# Chief-ray shift and shrink factor of a microlens array

In the back-illuminated sensor considered here, one microlens sits above each photodiode, and between them lies a stack of transparent layers. Away from the optical axis the chief ray crosses this stack obliquely, so a lens centred over its photodiode sends the ray to a point beside the photodiode centre. The lens displacement that cancels this error is derived first without a small-angle assumption. Its small-angle form then gives one common pitch for the whole lens array.

## Premises and conventions

1. Light is described by rays. The chief ray of a pixel runs from the centre of the exit pupil of the camera lens to the vertex of that pixel's microlens.
2. The pupil centre lies on the optical axis, at a distance $z>0$ in front of the plane that contains all microlens vertices. The medium between pupil and microlenses has index 1.
3. The optical axis is normal to the sensor. Below the vertices lie $N$ homogeneous, isotropic, lossless layers with flat, parallel interfaces. Layer $i$ has thickness $h_i$ and real index $n_i\ge 1$. Layer 1 is the lens material, and $h_1$ is counted from the vertex to the flat base of the lens.
4. The target plane is the back face of the silicon, where the stack ends. "Photodiode centre" means the centre of the pixel's area in this plane.
5. Photodiode centres form a square grid of pitch $p$. Distances from the axis are $R$ for a photodiode centre and $r$ for the vertex of its microlens.
6. The array is aligned when every chief ray ends on its photodiode centre.

The angle of incidence $\theta$ is measured from the axis. Premise 2 gives

$$\tan\theta=\frac{r}{z}\equiv\rho .$$

A target at some depth inside the silicon is covered by the same formulas if the silicon above it is treated as one more lossless layer.

## Path of the chief ray through the stack

**Direction in each layer.** At its vertex the microlens has a tangent plane normal to the axis. The chief ray therefore refracts there as at a flat interface parallel to the others. Snell's law at this point and at each interface below reads

$$\sin\theta=n_1\sin\theta_1=n_2\sin\theta_2=\dots=n_N\sin\theta_N ,$$

so that

$$\theta_i=\arcsin\frac{\sin\theta}{n_i}.$$

The angle in a layer depends on the index of that layer and on $\theta$, but not on the order of the layers.

**Direction of the displacement.** The incident ray and the axis span a plane. All surface normals met by the ray are parallel to the axis, so this plane is the plane of incidence at every interface, and the ray stays in it. The displacement is thus radial. The ray comes from the axis and moves away from it on its way down, so the displacement points outward.

**Size of the displacement.** In a homogeneous layer the ray is straight. Crossing the thickness $h_i$ moves it sideways by $h_i\tan\theta_i$. The sum over the layers is

$$\boxed{\;\delta=\sum_{i=1}^{N}h_i\tan\!\left(\arcsin\frac{\sin\theta}{n_i}\right)\;}$$

The ray enters at $r$ and ends at $r+\delta$. Alignment requires $r+\delta=R$, or $r=R-\delta$: the microlens must stand closer to the axis than its photodiode by $\delta$.

## The shift as a function of lens position

With $\tan(\arcsin s)=s/\sqrt{1-s^2}$ for $0\le s<1$,

$$\tan\theta_i=\frac{\sin\theta}{\sqrt{n_i^2-\sin^2\theta}} .$$

From $\tan\theta=\rho$ follows $\sin^2\theta=\rho^2/(1+\rho^2)$. Inserting this and multiplying numerator and denominator by $\sqrt{1+\rho^2}$ gives

$$\tan\theta_i=\frac{\rho}{\sqrt{n_i^2+(n_i^2-1)\rho^2}}
=\frac{\rho}{n_i\sqrt{1+\kappa_i\rho^2}},\qquad
\kappa_i=1-\frac{1}{n_i^2}\ge 0 .$$

The shift becomes

$$\delta(\rho)=\sum_i\frac{h_i}{n_i}\,\frac{\rho}{\sqrt{1+\kappa_i\rho^2}},$$

and the alignment condition is

$$R=r+\delta(r/z).$$

This condition has one solution $r$ for each $R\ge0$. To see this, differentiate:

$$\frac{d}{d\rho}\frac{\rho}{\sqrt{1+\kappa_i\rho^2}}
=\frac{(1+\kappa_i\rho^2)-\kappa_i\rho^2}{(1+\kappa_i\rho^2)^{3/2}}
=\frac{1}{(1+\kappa_i\rho^2)^{3/2}}>0 .$$

The right-hand side of the alignment condition is therefore continuous and strictly increasing in $r$. It starts at zero and grows without bound, because it is at least $r$. Each value $R$ is reached once.

## Small angles: one pitch for the whole array

Define the reduced thickness of the stack,

$$T=\sum_i\frac{h_i}{n_i}.$$

To first order in $\rho$ the square roots equal 1, and the shift is

$$\delta\simeq T\rho=\frac{T}{z}\,r .$$

The alignment condition turns into a proportionality,

$$R=r\left(1+\frac{T}{z}\right)\quad\Longrightarrow\quad r=MR,\qquad M=\frac{1}{1+T/z}=\frac{z}{z+T}.$$

Since the displacement is radial, the same factor applies to both Cartesian components of the position. A photodiode at $(X,Y)$ needs its lens at $(MX,MY)$. Two neighbouring photodiodes differ by $p$ in one coordinate, so their lenses differ by $Mp$ in that coordinate. The lens array is again a square grid, with pitch

$$\boxed{\;p_{\mathrm{ML}}=\frac{p}{1+T/z}\simeq p\left(1-\frac{1}{z}\sum_i\frac{h_i}{n_i}\right)\;}$$

The last form is the first-order expansion in $T/z$. The two forms differ by

$$\frac{p}{1+T/z}-p\left(1-\frac{T}{z}\right)=p\,\frac{(T/z)^2}{1+T/z}.$$

The choice of reference plane matters at this order. If the reduced distance $Z=z+T$ from the pupil to the silicon is used in place of $z$, the small-angle pitch is $p_{\mathrm{ML}}=p(1-T/Z)$ without a further expansion, because $z/(z+T)=1-T/(z+T)$.

For $z\to\infty$ the chief rays are parallel to the axis, and $p_{\mathrm{ML}}\to p$.

## Landing error of the uniformly scaled array

Let the lenses stand at $r=MR$, and let the rays follow the full refraction law. The chief ray then ends at $r+\delta(\rho)$, while the photodiode centre is at $R=r+T\rho$. The landing error, counted positive outward, is

$$e=\delta(\rho)-T\rho=-\sum_i\frac{h_i}{n_i}\,\rho\left[1-\frac{1}{\sqrt{1+\kappa_i\rho^2}}\right]\le 0 .$$

The ray lands on the axis side of the centre, or on the centre itself. The uniform scaling moves the outer lenses too far inward.

A bound on $|e|$ follows from convexity. The function $(1+u)^{-1/2}$ is convex for $u\ge0$ and thus lies on or above its tangent at $u=0$, which is $1-u/2$. With $u=\kappa_i\rho^2$ each bracket is at most $\kappa_i\rho^2/2$, so

$$|e|\le C\rho^3,\qquad C=\frac12\sum_i\frac{h_i\kappa_i}{n_i}.$$

The error also grows steadily toward the edge of the array, since

$$\frac{d|e|}{d\rho}=\sum_i\frac{h_i}{n_i}\left[1-\frac{1}{(1+\kappa_i\rho^2)^{3/2}}\right]\ge0 .$$

Its value at the outermost pixel is therefore the largest one in the array.

## Local pitch at larger angles

The full alignment condition also gives the local scale of an array without this error. In the radial direction the scale is $dr/dR$. In the tangential direction it is $r/R$, because a rotation by a small angle $d\varphi$ about the axis moves the photodiode by $R\,d\varphi$ and the lens by $r\,d\varphi$. With

$$B_m(\rho)=\sum_i\frac{h_i}{n_i}\,(1+\kappa_i\rho^2)^{-m/2},$$

the derivative found above yields

$$\frac{dr}{dR}=\frac{1}{1+B_3/z},\qquad \frac{r}{R}=\frac{1}{1+B_1/z}.$$

At $\rho=0$ both sums equal $T$, and both scales reduce to $M$. For $\rho>0$ and at least one $n_i>1$, the ordering $B_3<B_1<T$ holds. An aligned array then shrinks less at its edge than at its centre, and less along the radius than across it.

## Numerical illustration

Consider a model back-illuminated sensor with pixel pitch $p=$ 0.8 µm and an optical stack of total thickness 1.2 µm. The division of the stack into three layers and the three indices are assumed:

| Layer | Thickness (µm) | Index |
|---|---:|---:|
| 1, microlens | 0.5 | 1.6 |
| 2, colour filter | 0.5 | 1.7 |
| 3, dielectric | 0.20 | 1.5 |

The exit-pupil distance is assumed to be $z=$ 5 mm. The outermost photodiode considered lies on a grid row through the axis, at an assumed distance $R=$ 3 mm.

**Pitch.** The reduced thickness is $T=$ 0.7400 µm, and $T/z=$ 1.48 × 10⁻⁴. The small-angle lens pitch is

$p_{\mathrm{ML}}=$ 799.882 nm,

which is 118 pm less than the pixel pitch. The shift accumulates over 3750 pitches to 0.444 µm at the outermost pixel. Using $p(1-T/z)$ instead of $p/(1+T/z)$ would change the position of that lens by 66 pm.

**Unshifted array.** With each lens directly above its photodiode, the full refraction law puts the outermost chief ray 0.4016 µm outside the photodiode centre. This is more than half the pixel pitch. The ray thus crosses the boundary midway between photodiode centres and enters the neighbouring pixel.

**Uniformly scaled array.** The outermost chief ray now arrives at $\theta=$ 31.0° and lands 42.4 nm from the photodiode centre, on the axis side. This is 5.3 % of the pixel pitch. The bound $C\rho^3$ gives 49.3 nm.

The photodiode distance $R$ is varied from 0 to 3 mm in the figure, which compares the inward lens shift of the uniformly scaled array with the outward displacement of its chief ray in the stack, for the same layers and $z=$ 5 mm. The two curves nearly coincide close to the axis and separate toward the edge, where the lens shift is the larger one. Their vertical gap is the landing error $|e|$.

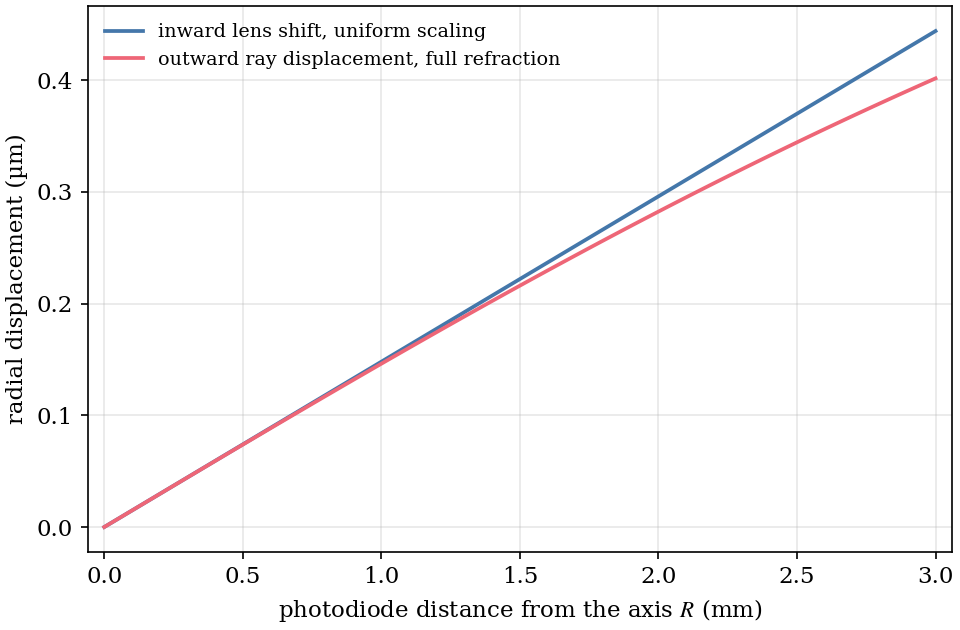

**Aligned array.** Solving $R=r+\delta(r/z)$ numerically for the outermost pixel gives a lens shift of 0.4016 µm. The corresponding reductions of the local pitch, $p(1-r/R)$ and $p(1-dr/dR)$, are:

| Position and direction | Pitch reduction (pm) |
|---|---:|
| On the axis, both directions | 118 |
| Outermost pixel, tangential | 107 |
| Outermost pixel, radial | 87.6 |

In this model the uniform pitch reduces the outermost landing error from 402 nm to 42.4 nm, and the position-dependent shift removes the remainder.